Appendix. Eight equivalent σ hybrids for Ca in CaF₂

Problem

In fluorite, with lattice constant a = 5.466 Å (compiled value, Råsander 2015), a Ca site of symmetry Oh has eight F neighbours at (a/4)(u, v, w), where u, v, w = ±1.

(a) Find the bond length and the Ca orbitals needed for eight equivalent orthonormal σ hybrids.
(b) Construct the hybrids.
(c) Find their overlaps if the f orbital is deleted.
(d) Find the fxyz population in a Hückel model with an orthonormal basis, one inward-pointing σ orbital per F, two-centre couplings and no F–F coupling. Assume an f level Δ = 20 eV above the F level, and a resonance integral t = −0.5 eV for an f function with m = 0 about the bond. The lower a₂u level holds two electrons.

Solution

(a) The bond length is √3a/4 = 2.367 Å.

The hybrids are permuted like the ligands, so each character counts the unmoved ligands: 8 for E, 2 for the eight C₃ rotations, 4 for the six diagonal mirrors σd, and 0 otherwise. A species with characters χ therefore occurs

n = [8χ(E) + 16χ(C₃) + 24χ(σd)]/48

times. These three characters are (1, 1, 1) for a₁g and a₂u, and (3, 0, 1) for t₁u and t₂g. Each gives n = 1, exhausting the eight dimensions:

Γσ = a₁g + t₁u + t₂g + a₂u.

The first three are supplied by s, (px, py, pz) and (dyz, dzx, dxy). An a₂u function is odd in each of x, y and z, so its polynomial contains the factor xyz. This requires l ≥ 3, and fxyz supplies it.

(b) Take these eight orbitals as real and normalised, each a positive multiple of its monomial at the ligand distance. Projecting a hybrid onto definite parities under the three coordinate reflections, and normalising, gives

φ(i, j, k) = (1/√8) Σ uⁱvʲwᵏ h(u, v, w), with i, j, k = 0 or 1,

summed over the ligands. This transforms as xⁱyʲzᵏ and is identified with the corresponding orbital. The coefficient matrix is orthogonal, because summing u or v or w over ±1 gives zero. Transposing it yields

h(u, v, w) = (s + u px + v py + w pz + vw dyz + wu dzx + uv dxy + uvw fxyz)/√8.

The s, p, d and f weights are 1/8, 3/8, 3/8 and 1/8, that is, sp³d³f. Each species occurs once in this basis, so no mixing angle is free.

(c) The truncated functions g = h − uvw fxyz/√8 obey

⟨g|g′⟩ = δ − (uvw)(u′v′w′)/8,

where δ is 1 for the same ligand and 0 otherwise. After normalisation the overlap is +1/7 along a cube edge or body diagonal and −1/7 along a face diagonal. Since Σ uvw g = 0, the eight functions are linearly dependent.

(d) The angular part of fxyz is √(105/4π) xyz/r³, which equals uvw √(35/4π)/3 along a bond. On that axis the m = 0 function equals √(7/4π) and all others vanish. The σ component of fxyz is therefore their ratio, uvw √5/3.

The normalised a₂u ligand combination has coefficients uvw/√8, so it couples to fxyz through

V = √8 (√5/3) t = √(40/9) t = −1.05 eV.

With the F level as zero, the secular equation E(E − Δ) − V² = 0 has the lower root

E = [Δ − √(Δ² + 4V²)]/2 = −0.0554 eV.

By the Hellmann–Feynman theorem the fxyz weight of this level is ∂E/∂Δ. Its two electrons give the population

N = 1 − Δ/√(Δ² + 4V²) = 0.00551.

One electron in each hybrid would give N = 8 × 1/8 = 1. Symmetry thus fixes the fxyz weight of the hybrids, while the model's much smaller fxyz population is set by V/Δ.

The population N found in (d) is plotted against Δ for the assumed t = −0.5 eV and for half and twice that coupling. It approaches the hybrid value N = 1 only when Δ is small compared with |V|, and falls as 2V²/Δ² when Δ is large. At the assumed Δ = 20 eV, all three curves lie far below the hybrid value.

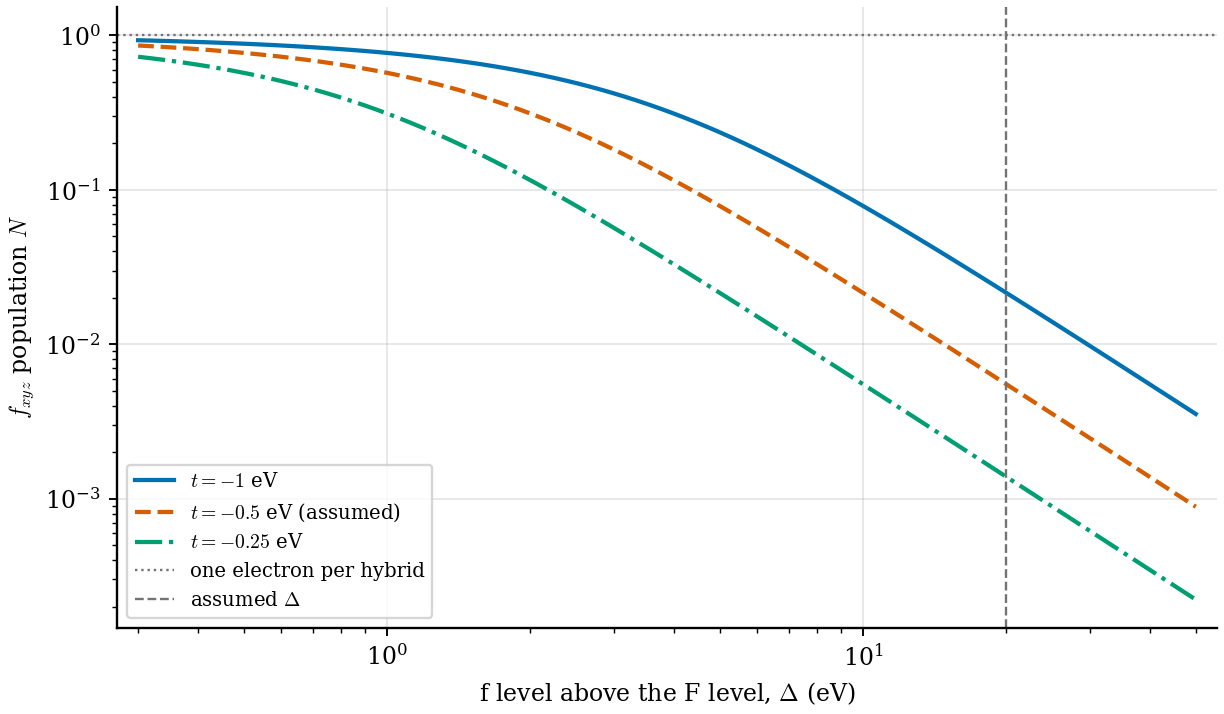

